# Pressure rise at plasma ignition as a measure of dissociation

When a plasma splits $\mathrm{X_2}$ into atoms, one particle becomes two. At fixed feed and pumping, the chamber pressure therefore carries a count of the dissociation. The five problems below derive the relation, test its premises and apply it to $\mathrm{Cl_2}$ in an inductive etcher.

**Conventions**

- $Q$ is the feed in molecules per unit time. $S$ is the pumping speed in volume per unit time, so a species of density $n$ leaves at the rate $Sn$.
- $n_1$ and $n_2$ are the densities of X and $\mathrm{X_2}$. Subscripts "off" and "on" mean the steady states without and with plasma.
- $D$ is the fraction of X nuclei that leave through the exit as free atoms.

**Base premises**

- The feed is constant and the throttle valve stays in one position, so the pressure is free to move.
- $S$ is the same for both species and does not change at ignition.
- The gas is ideal and well mixed, and has the same temperature $T$ with plasma on and off.
- Walls and wafer neither take up nor release X on balance, and there is no etching. Atoms may recombine on surfaces.
- Charged particles are left out of both the pressure and the count of nuclei.

## Problem 1: Count the nuclei

Find $n_{\text{off}}$, and express $n_1$ and $n_2$ with plasma on through $n_{\text{off}}$ and $D$.

**Solution.** Without plasma, inflow equals outflow:

$$Q = S\,n_{\text{off}} \quad\Rightarrow\quad n_{\text{off}} = \frac{Q}{S}.$$

With plasma on, the number of molecules is not conserved, but the number of nuclei is. Each feed molecule brings two:

$$2Q = S\,(n_1 + 2n_2) \quad\Rightarrow\quad n_1 + 2n_2 = 2n_{\text{off}}.$$

By definition, $D = Sn_1/(2Q) = n_1/(2n_{\text{off}})$. Hence

$$n_1 = 2D\,n_{\text{off}}, \qquad n_2 = (1-D)\,n_{\text{off}}.$$

Because $S$ is common to both species, $D$ is also the atomic fraction of the nuclei inside the chamber.

## Problem 2: From densities to pressure

Find $p_{\text{on}}/p_{\text{off}}$ and its bounds. What fraction $x$ of the particles are atoms?

**Solution.** Add the two densities and use $p = nk_BT$ at equal $T$:

$$\boxed{\frac{p_{\text{on}}}{p_{\text{off}}} = \frac{n_1+n_2}{n_{\text{off}}} = 1 + D}$$

Neither density can be negative, so $0 \le D \le 1$ and the ratio lies between 1 and 2. The upper bound belongs to complete dissociation. A measured ratio above 2 shows that at least one premise is broken.

The particle fraction is a different quantity from $D$:

$$x = \frac{n_1}{n_1+n_2} = \frac{2D}{1+D}.$$

For $0<D<1$ it is larger than $D$, since $2/(1+D)>1$.

## Problem 3: Change one premise at a time

Find the pressure ratio if, with all else as before,

1. the gas temperature rises by a factor $\theta$ at ignition, while $S$ stays fixed;
2. the pumping speed for atoms is $s$ times that for molecules;
3. a silicon wafer is etched, and a fraction $E$ of the X nuclei leaves as $\mathrm{SiX_4}$, the sole product.

**Solution.**

**(1)** The balance of Problem 1 fixes densities and does not contain $T$. The pressure gains the factor $\theta$:

$$\frac{p_{\text{on}}}{p_{\text{off}}} = \theta\,(1+D).$$

**(2)** Let $S$ now denote the speed for molecules. The atoms carry $sSn_1 = 2QD$, so $n_1 = 2Dn_{\text{off}}/s$, while $n_2 = (1-D)n_{\text{off}}$ is unchanged. Thus

$$\frac{p_{\text{on}}}{p_{\text{off}}} = 1 + D\left(\frac{2}{s}-1\right).$$

For effusion through an orifice into vacuum, the speed is proportional to $\sqrt{T/m}$. An atom has half the molecular mass, so $s=\sqrt2$ and the ratio is $1+(\sqrt2-1)D$. Its ceiling is $\sqrt2$ instead of 2.

**(3)** Each product molecule carries four X nuclei, so its density is $2En_{\text{off}}/4 = En_{\text{off}}/2$. The feed molecules keep the share $1-D-E$. The sum is

$$\frac{p_{\text{on}}}{p_{\text{off}}} = 2D + (1-D-E) + \frac{E}{2} = 1 + D - \frac{E}{2}.$$

Etching packs nuclei into fewer particles and hides part of the dissociation. An inert wafer removes this term.

## Problem 4: Follow the pressure in time

Return to the base premises. From ignition on, let each molecule dissociate at a constant frequency $\nu_d$. Let each atom be lost to wall recombination at a constant frequency $\nu_w$. The chamber volume is $V$, and $\nu_p = S/V$. Find the pressure after ignition and after the plasma is switched off from its steady state.

**Solution.** The balances are

$$\dot n_1 = 2\nu_d n_2 - (\nu_w+\nu_p)n_1,$$

$$\dot n_2 = \nu_p n_{\text{off}} - (\nu_d+\nu_p)n_2 + \tfrac12\nu_w n_1.$$

In the sum $N = n_1+2n_2$, dissociation and recombination cancel:

$$\dot N = \nu_p(2n_{\text{off}} - N).$$

Since $N = 2n_{\text{off}}$ at ignition, it keeps that value. The relation $p(t)/p_{\text{off}} = 1+D(t)$ therefore holds during the transient too, with

$$\dot D = \nu_d(1-D) - (\nu_w+\nu_p)D.$$

Starting from $D=0$, the solution is

$$D(t) = D_\infty\left(1-e^{-t/t_r}\right),$$

$$D_\infty = \frac{\nu_d}{\nu_d+\nu_w+\nu_p}, \qquad t_r = \frac{1}{\nu_d+\nu_w+\nu_p}.$$

After switch-off, $\nu_d=0$, and $D$ decays exponentially from $D_\infty$ with time constant $t_f = 1/(\nu_w+\nu_p)$. Dividing the two times gives

$$\frac{t_r}{t_f} = 1 - D_\infty.$$

The rise and fall times thus give $D_\infty$ a second time, without using the height of the pressure step.

## Problem 5: $\mathrm{Cl_2}$ over a blank oxide wafer

An inductive etcher of volume 0.03 m³ receives 4 × 10¹⁹ $\mathrm{Cl_2}$ molecules per second. The throttle valve is fixed. The made-up readings are 1.0 Pa before ignition and 1.3 Pa in the steady plasma. After switch-off, the excess pressure decays with $t_f =$ 20 ms. Treat the blank oxide wafer as inert, and take an assumed gas temperature of 350 K throughout.

Find the dissociation, the densities and the frequencies of Problem 4. Then see how the inferred $D$ changes with the premises.

**Solution.**

**Dissociation.** The pressure ratio is 1.30, so

$$D = \frac{p_{\text{on}}}{p_{\text{off}}}-1 =$$ 

0.300. This step needs neither the flow nor the value of the temperature. The atoms make up a fraction $x =$ 0.462 of the particles.

**Densities.** From $n_{\text{off}} = p_{\text{off}}/(k_BT)$:

| Quantity | Value |
|---|---|
| $n_{\text{off}}$ | 2.07 × 10²⁰ m⁻³ |
| $n_{\mathrm{Cl}} = 2Dn_{\text{off}}$ | 1.24 × 10²⁰ m⁻³ |
| $n_{\mathrm{Cl_2}} = (1-D)n_{\text{off}}$ | 1.45 × 10²⁰ m⁻³ |

**Frequencies.** The pumping speed is $S = Q/n_{\text{off}} =$ 0.193 m³/s, which gives $\nu_p = S/V =$ 6.44 s⁻¹. The decay then yields

- $\nu_w = 1/t_f - \nu_p =$ 43.6 s⁻¹;
- $\nu_d = \dfrac{D}{1-D}\,\dfrac{1}{t_f} =$ 21.4 s⁻¹.

In this model, more atoms are lost by recombination on the walls than by pumping, because $\nu_w > \nu_p$. The predicted rise time is $t_r = (1-D)t_f =$ 14 ms. A recorded rise with a different time constant would contradict the premises of Problem 4.

**Dependence on the premises.** The same pressure ratio gives these values when Problem 3 is solved for $D$. The heating factor $\theta =$ 1.1 and the etched share $E =$ 0.2 are assumed.

| Premises | Formula, with $r=p_{\text{on}}/p_{\text{off}}$ | Inferred $D$ |
|---|---|---|
| Base premises, inert oxide wafer | $r-1$ | 0.300 |
| Gas heated at ignition | $r/\theta-1$ | 0.182 |
| Effusive exit | $(r-1)/(\sqrt2-1)$ | 0.724 |
| Silicon wafer, product $\mathrm{SiCl_4}$ | $r-1+E/2$ | 0.400 |

Unnoticed heating makes the base formula overstate $D$. An effusive exit or unnoticed etching makes it understate $D$. The inert oxide wafer removes the etching error, while the temperature and the pumping speeds have to be established separately. Under the base premises, the pressure step itself is the result: its height relative to $p_{\text{off}}$ equals the fraction of chlorine nuclei that leave as atoms.

The base relation $1+D$ is compared with the pressure ratios for a heated gas, an effusive exit and an etched silicon wafer, all as functions of $D$, with $\theta =$ 1.1 and $E =$ 0.2 held fixed. The measured ratio of 1.30 crosses the four curves at values of $D$ from 0.182 for the heated gas to 0.724 for the effusive exit.

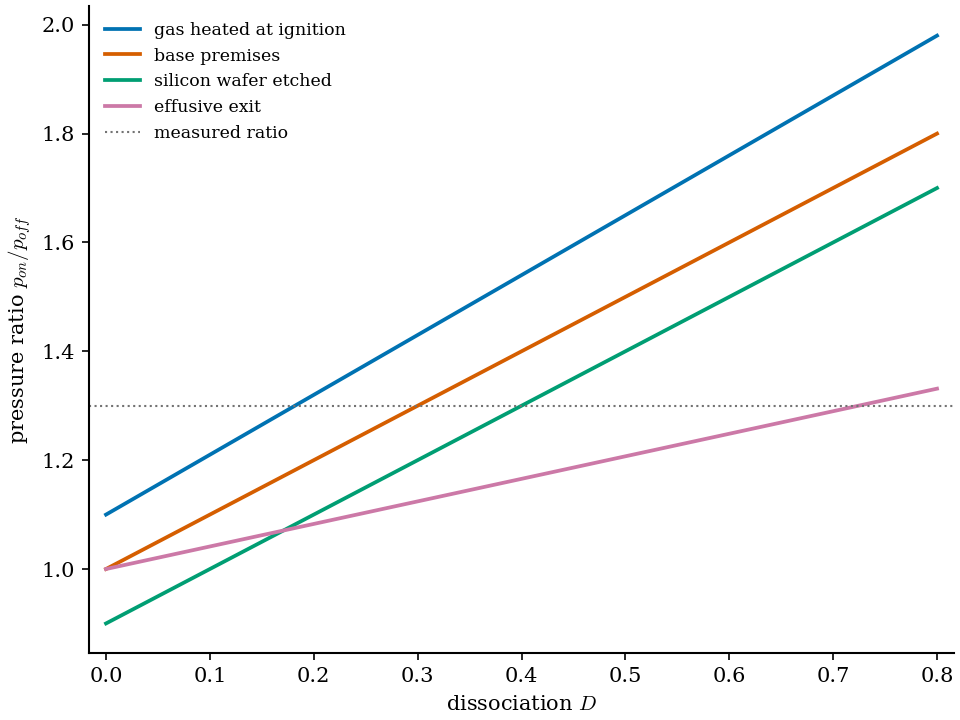

